# A spin-1 model of an NV centre in a fast rotating field

## Problem

A nitrogen-vacancy (NV) centre in diamond is modelled as an isolated spin 1 with an assumed zero-field splitting $D$ = 3 GHz and an assumed $g$-factor $g$ = 2. All results are those of this model. A static field $B_0$ = 10 mT lies along the axis $z$ of the centre. A field of magnitude $B_1$ = 100 mT rotates in the $xy$ plane at the frequency $\nu=\omega/2\pi$ = 30 GHz. The Hamiltonian is

$$H(t)=hDQ+h\nu_0S_z+h\nu_1(S_x\cos\omega t+S_y\sin\omega t),$$

where $Q=S_z^2-\tfrac23$, $\nu_0=g\mu_BB_0/h$ and $\nu_1=g\mu_BB_1/h$. The spin operators are dimensionless, with $S_z|s\rangle=s|s\rangle$ for $s=0,\pm1$ and $S_\pm=S_x\pm iS_y$.

**(a)** For any $H(t)=\sum_mH_me^{im\omega t}$ with finitely many bounded harmonics $H_{-m}=H_m^\dagger$, write the propagator as

$$U(t,t_0)=e^{-iK(t)}\,e^{-iH_{\rm eff}(t-t_0)/\hbar}\,e^{iK(t_0)},\tag{1}$$

with $H_{\rm eff}$ constant and the kick operator $K(t)$ Hermitian, periodic and of zero mean. Derive $H_{\rm eff}$ through order $\omega^{-2}$ and $K$ to order $\omega^{-1}$.

**(b)** Find the frequencies $f_\pm=(E_{\pm1}-E_0)/h$, where $E_s$ are the eigenvalues of $H_{\rm eff}$ for the driven spin. Find $f_+-f_-$ for both senses of rotation.

**(c)** The drive is switched on abruptly at $t=0$ with the spin in $|0\rangle$. To leading order, find the probability of finding the spin outside $|0\rangle$ after half a drive period, and the long-time average of that probability.

**(d)** Check (b) and (c) in the frame that rotates with the field.

## Solution

### (a) The van Vleck expansion

Put $A=iK$ and $|\psi\rangle=e^{-A}|\phi\rangle$. The Schrödinger equation becomes $i\hbar\,\partial_t|\phi\rangle=H_{\rm eff}|\phi\rangle$, with

$$H_{\rm eff}=e^{A}He^{-A}+i\hbar\,(\partial_te^{A})\,e^{-A}.$$

If $A$ is chosen to make this operator constant, Eq. (1) follows. Expanding in nested commutators,

$$H_{\rm eff}=H+[A,H]+\tfrac12[A,[A,H]]+i\hbar\left(\dot A+\tfrac12[A,\dot A]+\tfrac16[A,[A,\dot A]]\right)+\dots$$

Write $H=H_0+V(t)$, where $V$ holds the harmonics $m\ne0$, and let $\langle\cdot\rangle$ denote the mean over one period. We seek a formal series $A=A_1+A_2+\dots$, with $A_k$ of order $\omega^{-k}$ at fixed $H_m$ and $\langle A_k\rangle=0$. The small parameters are $\|H_m\|/\hbar\omega$. A time derivative brings a factor $\omega$, so $\dot A_{k+1}$ is of order $\omega^{-k}$. At each order $\dot A_{k+1}$ is chosen to cancel the oscillating part, and the mean is the contribution $H^{(k)}$ to $H_{\rm eff}$.

**Order $\omega^0$.** Here $H^{(0)}=H_0+V+i\hbar\dot A_1$. Thus $H^{(0)}=H_0$ and $i\hbar\dot A_1=-V$. Integration with zero mean gives

$$A_1=\sum_{m\ne0}\frac{H_me^{im\omega t}}{m\hbar\omega},\qquad K(t)=\sum_{m\ne0}\frac{H_me^{im\omega t}}{im\hbar\omega}+O(\omega^{-2}).\tag{2}$$

**Order $\omega^{-1}$.** Using $i\hbar\dot A_1=-V$,

$$H^{(1)}=[A_1,H_0]+\tfrac12[A_1,V]+i\hbar\dot A_2.$$

The first and last terms have zero mean, so $H^{(1)}=\tfrac12\langle[A_1,V]\rangle$.

**Order $\omega^{-2}$.** The same substitution gives

$$\begin{aligned}H^{(2)}={}&[A_2,H_0]+\tfrac12[A_2,V]+\tfrac12[A_1,i\hbar\dot A_2]\\&+\tfrac12[A_1,[A_1,H_0]]+\tfrac13[A_1,[A_1,V]]+i\hbar\dot A_3.\end{aligned}$$

Again the first and last terms have zero mean. Integration by parts over a period gives

$$\langle[A_1,i\hbar\dot A_2]\rangle=-\langle[i\hbar\dot A_1,A_2]\rangle=-\langle[A_2,V]\rangle,$$

so the second and third terms cancel in the mean, leaving

$$H^{(2)}=\tfrac12\langle[A_1,[A_1,H_0]]\rangle+\tfrac13\langle[A_1,[A_1,V]]\rangle.$$

Now insert Eq. (2). The mean selects products whose harmonic indices sum to zero. In $H^{(1)}$ the terms $m$ and $-m$ are equal. In the last term of $H^{(2)}$, take the indices $-n$, $m$ and $n-m$ from left to right. Reversing the inner commutators of $H^{(2)}$ absorbs the minus signs of the denominators:

$$\begin{aligned}H_{\rm eff}={}&H_0+\sum_{m>0}\frac{[H_m,H_{-m}]}{m\hbar\omega}+\sum_{m\ne0}\frac{[H_{-m},[H_0,H_m]]}{2m^2\hbar^2\omega^2}\\&+\sum_{m\ne0}\;\sum_{n\ne0,m}\frac{[H_{-n},[H_{n-m},H_m]]}{3mn\,\hbar^2\omega^2}+O(\omega^{-3}).\end{aligned}\tag{3}$$

### (b) Levels of the driven spin

With $\mu_B/h$ = 13.996 GHz/T, the fields give $\nu_0$ = 279.9 MHz and $\nu_1$ = 2799.2 MHz. The expansion parameters are $\lambda=\nu_1/\nu$ = 0.0933, $D/\nu$ = 0.100 and $\nu_0/\nu$ = 0.00933.

The harmonics are

$$H_0=hDQ+h\nu_0S_z,\qquad H_{\pm1}=\tfrac12h\nu_1S_\mp.$$

The double sum in Eq. (3) vanishes, because three indices $\pm1$ cannot add to zero. From the matrix elements $\langle\pm1|S_\pm|0\rangle=\sqrt2$,

$$[S_-,S_+]=-2S_z,\qquad[S_\pm,[S_z,S_\mp]]=-2S_z,\qquad[S_\pm,[Q,S_\mp]]=-6Q.$$

With $\hbar\omega=h\nu$, the two corrections are

$$H^{(1)}=-\frac{h\nu_1^2}{2\nu}S_z,\qquad H^{(2)}=-\frac{h\lambda^2}{2}\left(3DQ+\nu_0S_z\right).$$

Hence $H_{\rm eff}=hD_{\rm eff}Q+h\nu_{\rm eff}S_z$ is diagonal in the states $|s\rangle$, with

$$D_{\rm eff}=D-\tfrac32\lambda^2D,\qquad\nu_{\rm eff}=\nu_0-\frac{\nu_1^2}{2\nu}-\tfrac12\lambda^2\nu_0.$$

Term by term,

- $D_{\rm eff}$ = 3000.0 MHz − 39.2 MHz = 2960.8 MHz,
- $\nu_{\rm eff}$ = 279.9 MHz − 130.6 MHz − 1.2 MHz = 148.1 MHz.

Since $f_\pm=D_{\rm eff}\pm\nu_{\rm eff}$, we obtain $f_+$ = **3108.9 MHz** and $f_-$ = **2812.7 MHz**. The splitting is $f_+-f_-=2\nu_{\rm eff}$ = **296.2 MHz**.

Reversing the rotation exchanges $H_1$ and $H_{-1}$. This changes the sign of $H^{(1)}$ and leaves $H^{(2)}$ unchanged, so the splitting becomes **818.6 MHz**. Parts (c) and (d) use the original sense.

### (c) The kicks

Equation (2) gives

$$K(t)=\frac{\lambda}{2i}\left(S_-e^{i\omega t}-S_+e^{-i\omega t}\right)=\lambda\,(S_x\sin\omega t-S_y\cos\omega t).$$

Thus $e^{-iK}$ rotates the spin through the angle $\lambda$, or 5.35°, about an axis in the $xy$ plane perpendicular to the instantaneous drive field. Because $H_{\rm eff}$ is diagonal, the change of populations comes from the two kicks in Eq. (1).

For $s=\pm1$ the matrix element is $K_{s0}(t)=\langle s|K(t)|0\rangle=is\lambda e^{-is\omega t}/\sqrt2$. Expanding both kicks to first order and keeping the phases generated by $H_{\rm eff}$,

$$\begin{aligned}\langle s|U(t,0)|0\rangle&=iK_{s0}(0)\,e^{-iE_st/\hbar}-iK_{s0}(t)\,e^{-iE_0t/\hbar}\\&=\frac{s\lambda}{\sqrt2}\left(e^{-is\omega t}-e^{-2\pi if_st}\right)e^{-iE_0t/\hbar}.\end{aligned}$$

Adding the squared moduli for $s=\pm1$ gives the probability of being outside $|0\rangle$:

$$P(t)=2\lambda^2\left\{\sin^2[\pi(\nu-f_+)t]+\sin^2[\pi(\nu+f_-)t]\right\}.$$

At $t=1/2\nu$ = 16.7 ps the two squared sines are 0.974 and 0.978, so $P$ = **3.40 %**. Over long times each averages to $\tfrac12$, so $\bar P=2\lambda^2$ = **1.74 %**.

### (d) Check in the rotating frame

The operator $H_0$ commutes with $S_z$, and $e^{-i\omega tS_z}S_xe^{i\omega tS_z}=S_x\cos\omega t+S_y\sin\omega t$. Without any expansion, therefore,

$$U(t,0)=e^{-i\omega tS_z}e^{-iH_Rt/\hbar},\qquad H_R=H_0-h\nu S_z+h\nu_1S_x.$$

In the basis $|{+1}\rangle,|0\rangle,|{-1}\rangle$,

$$\frac{H_R}{h}=\begin{pmatrix}a_+&\nu_1/\sqrt2&0\\\nu_1/\sqrt2&-2D/3&\nu_1/\sqrt2\\0&\nu_1/\sqrt2&a_-\end{pmatrix},\qquad a_\pm=\frac D3\pm(\nu_0-\nu).$$

Label each eigenvalue $r_s$ by the state $|s\rangle$ that its eigenvector approaches as $\nu_1\to0$. Diagonalisation gives $r_{+1}$ = -28.8663 GHz, $r_0$ = -1.9734 GHz and $r_{-1}$ = 30.8396 GHz.

After one period $e^{-i\omega tS_z}=1$, so comparison with Eq. (1) shows that $E_s$ equals $hr_s$ modulo $h\nu$. The branch that reduces to the levels of $H_0$ is $E_s=h(r_s+s\nu)$. Hence $f_\pm=r_{\pm1}\pm\nu-r_0$.

| Calculation | $f_+$ (MHz) | $f_-$ (MHz) |
|---|---|---|
| $H_0$ alone | 3279.9 | 2720.1 |
| Through $\omega^{-1}$ | 3149.3 | 2850.7 |
| Through $\omega^{-2}$ | 3108.9 | 2812.7 |
| Rotating frame | 3107.1 | 2813.0 |

Each order brings both frequencies closer to the rotating-frame values. The remaining errors have magnitudes 1.8 MHz for $f_+$ and 0.26 MHz for $f_-$.

The plot below shows $f_\pm$ against $B_1$ at fixed $D$ = 3 GHz, $B_0$ = 10 mT and $\nu$ = 30 GHz. The drive reduces the splitting until the two frequencies cross, which through order $\omega^{-2}$ happens where $\nu_{\rm eff}=0$, at $B_1$ = 146 mT. The curves through $\omega^{-1}$ lie too high, mainly because they miss the decrease of $D_{\rm eff}$, while those through $\omega^{-2}$ stay close to the rotating-frame result.

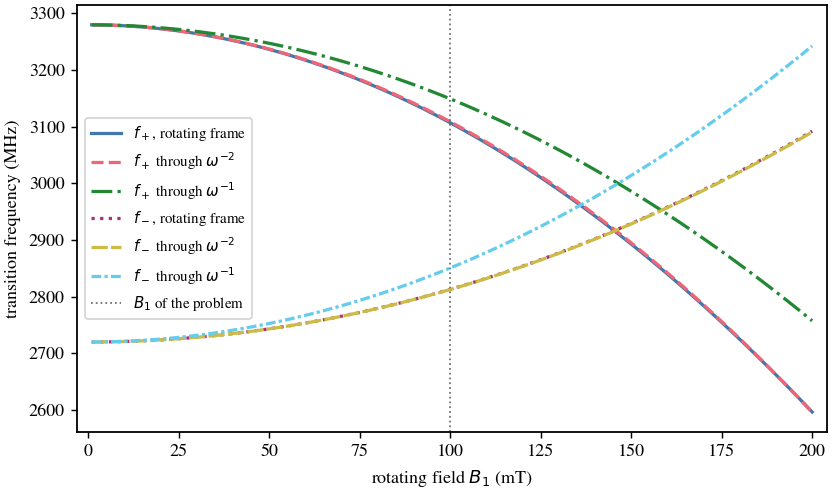

The first and third rows of the eigenvalue equation, with normalisation, give the weight of $|0\rangle$ in each eigenvector:

$$w_s=\left[1+\frac{\nu_1^2}{2(r_s-a_+)^2}+\frac{\nu_1^2}{2(r_s-a_-)^2}\right]^{-1}.$$

The values are $w_{+1}$ = 0.00543, $w_0$ = 0.99094 and $w_{-1}$ = 0.00363. Since $e^{-i\omega tS_z}$ leaves $|0\rangle$ unchanged and the $r_s$ are distinct,

$$P(t)=1-\Big|\sum_sw_se^{-2\pi ir_st}\Big|^2,\qquad\bar P=1-\sum_sw_s^2.$$

These give $P(1/2\nu)$ = 3.50 % and $\bar P$ = 1.80 %, against 3.40 % and 1.74 % from the first-order kick operator.